Spin Hamiltonian of a non-Kramers doublet from three resonance lines

Model and data

Assumed model for Ho³⁺ in Ho₂Ti₂O₇: non-interacting ions in the Hund's-rule level ⁵I₈ of 4f¹⁰ (J = 8, Landé factor g_J = 5/4), at sites of symmetry D₃d with threefold axis z. The lowest crystal-field level is an E_g doublet. Field and strain act to first order, by projection on the doublet. Nuclear spin and shifts common to both states are dropped.

A uniform strain is applied, with ε_xx = −ε_yy and all other components zero. Its size is ε = ε_xx − ε_yy = 2.0 × 10⁻⁴, with relative standard error 5 %. The transition frequency ν within the doublet is read in a field B at angle θ to z. All data are made for the exercise.

Line 1: B = 20 mT, cos θ = 1, ν₁ = 8.12 GHz
Line 2: B = 120 mT, cos θ = 1, ν₂ = 33.11 GHz
Line 3: B = 210 mT, cos θ = 1/3, ν₃ = 19.97 GHz

Each frequency has an independent standard error σ = 0.05 GHz. The fields share a calibration factor with relative standard error κ = 0.3 %. Angles are taken as error-free.

Wanted: g factor, zero-field splitting, strain coupling, and the weight of M = 8 in the doublet.

Form of the Hamiltonian

For an even electron number, time reversal T obeys T² = +1. Then ψ + Tψ and i(ψ − Tψ) are T-invariant, so the doublet has an orthonormal invariant basis |a⟩, |b⟩. Put |±⟩ = (|a⟩ ± i|b⟩)/√2, so that T|±⟩ = |∓⟩.

In this basis let Sx, Sy, Sz be half the Pauli matrices. T is complex conjugation followed by exchange of the two states, which gives

T Sx T⁻¹ = Sx,  T Sy T⁻¹ = Sy,  T Sz T⁻¹ = −Sz.

Each component of the magnetic moment is time-odd and therefore projects on a multiple of Sz. In the Zeeman term μB Σ B_i G_ij S_j, two columns of G vanish: G has rank at most one.

The threefold rotation multiplies |±⟩ by conjugate phases and leaves Sz unchanged. The remaining column of G must then point along z, so g⊥ = 0.

The time-even pair Sx, Sy spans E_g, as do the strain pairs (ε_xx − ε_yy, 2ε_xy) and (ε_xz, ε_yz), so these can couple. Time reversal also allows an electric field to couple to Sx, Sy. At this site inversion forbids the linear term, since the electric dipole is odd and both states are even. Hence

H = g∥ μB Bz Sz + Dx Sx + Dy Sy,  Bz = B cos θ.

Put D = √(Dx² + Dy²) = λε, which defines the strain coupling λ. The eigenvalues of H are ±hν/2, with

hν = √[(g∥ μB Bz)² + D²].

An oscillating field along z drives the transition: the matrix element of Sz between the eigenstates has modulus D/(2hν). The frequencies fix |g∥| and D, but not Dx and Dy separately.

Inversion

With γ = |g∥|μB/h and ν₀ = D/h, the relation ν² = ν₀² + γ²Bz² is linear in Bz². Lines 1 and 2, with W = B₂² − B₁², give

γ² = (ν₂² − ν₁²)/W,  ν₀² = (B₂²ν₁² − B₁²ν₂²)/W.

Thus γ = 271.3 GHz/T and ν₀ = 6.04 GHz.

Error propagation

Differentiate at fixed fields:

δγ = (ν₂ δν₂ − ν₁ δν₁)/(γW),
δν₀ = (B₂²ν₁ δν₁ − B₁²ν₂ δν₂)/(ν₀W).

To first order, independent errors add in quadrature:

σ(γ) = σ √(ν₁² + ν₂²)/(γW) = 0.45 GHz/T,
σ(ν₀) = σ √(B₂⁴ν₁² + B₁⁴ν₂²)/(ν₀W) = 0.07 GHz.

Since B₂² > W, σ(ν₀) exceeds σν₁/ν₀. A precise D therefore needs a line whose frequency is close to ν₀.

Rescaling both fields by a common factor divides γ by that factor and leaves ν₀ unchanged. Calibration thus adds an error κ|g∥| = 0.058 to the g factor, larger than the 0.032 from the frequencies. For λ = hν₀/ε, the relative errors of ν₀ and ε add in quadrature. The model's parameters are

|g∥| = 19.38 ± 0.07,
D/h = (6.04 ± 0.07) GHz,
λ = (125 ± 6) meV.

Check with the tilted field

With g⊥ = 0, line 3 responds to Bz = B₃/3 alone. Put t = (B₃²/9 − B₁²)/W, which is independent of the calibration. The predicted frequency ν_p obeys

ν_p² = (1 − t)ν₁² + tν₂²,
σ(ν_p) = σ √[(1 − t)²ν₁² + t²ν₂²]/ν_p.

This gives ν_p = 19.93 GHz. The residual ν₃ − ν_p = 0.04 GHz lies within its standard error √[σ² + σ(ν_p)²] = 0.06 GHz. A splitting governed by the full field B₃ would instead give 57.3 GHz.

The plot below shows ν against Bz for γ = 271.3 GHz/T and ν₀ = 6.04 GHz, the values fixed by lines 1 and 2. The curve starts flat at ν₀ and approaches the Zeeman line γBz for fields well above ν₀/γ = 22 mT. Line 3, which was not used in the inversion, falls on the curve when placed at Bz = B₃/3 = 70 mT, as g⊥ = 0 requires.

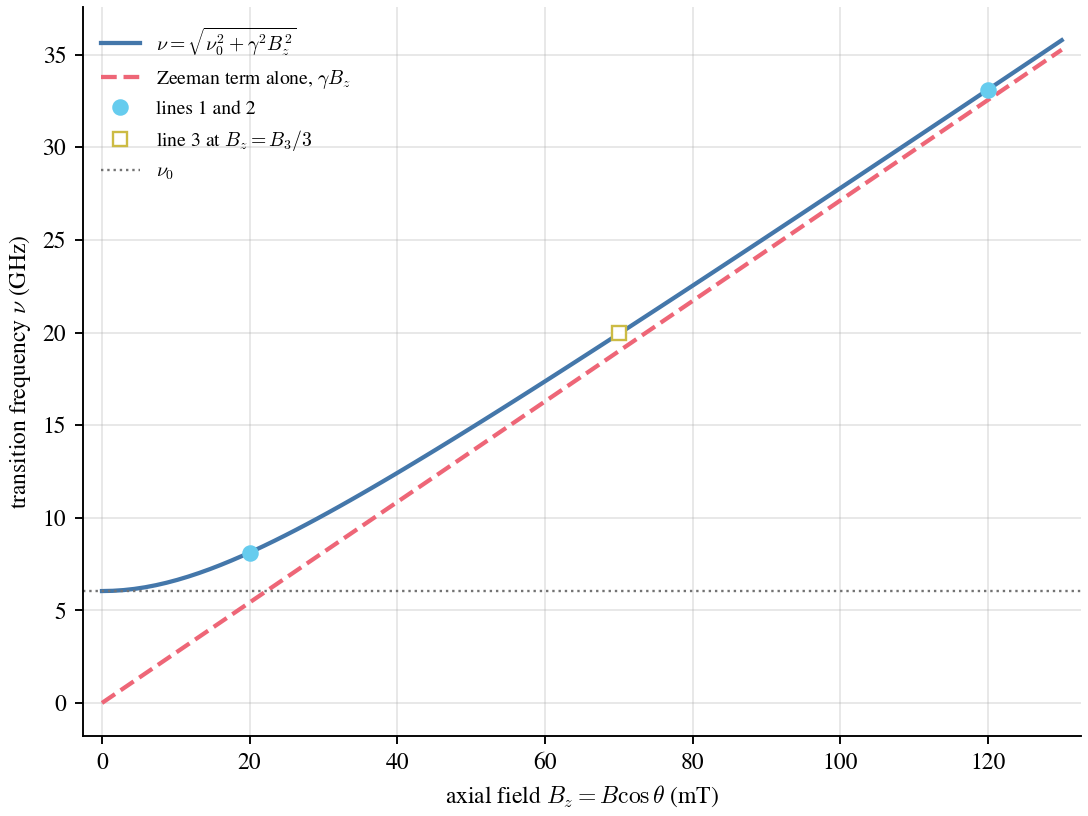

Composition of the doublet

Threefold symmetry mixes Jz eigenstates whose M differ by multiples of 3. Label as |+⟩ the state built from M = 8, 5, 2, −1, −4, −7. Projecting the Zeeman operator g_J μB Bz Jz gives g∥ = 2g_J m, with m = ⟨+|Jz|+⟩. Hence

|m| = 7.753 ± 0.027.

Since m ≥ −7 and |m| > 7, both m and g∥ are positive.

Let p be the weight of M = 8. The other components have a mean M between −7 and 5, so 3(1 − p) ≤ 8 − m ≤ 15(1 − p), or

1 − (8 − m)/3 ≤ p ≤ 1 − (8 − m)/15.

The limits carry errors σ(m)/3 and σ(m)/15. The data confine p between 0.918 ± 0.009 and 0.984 ± 0.002.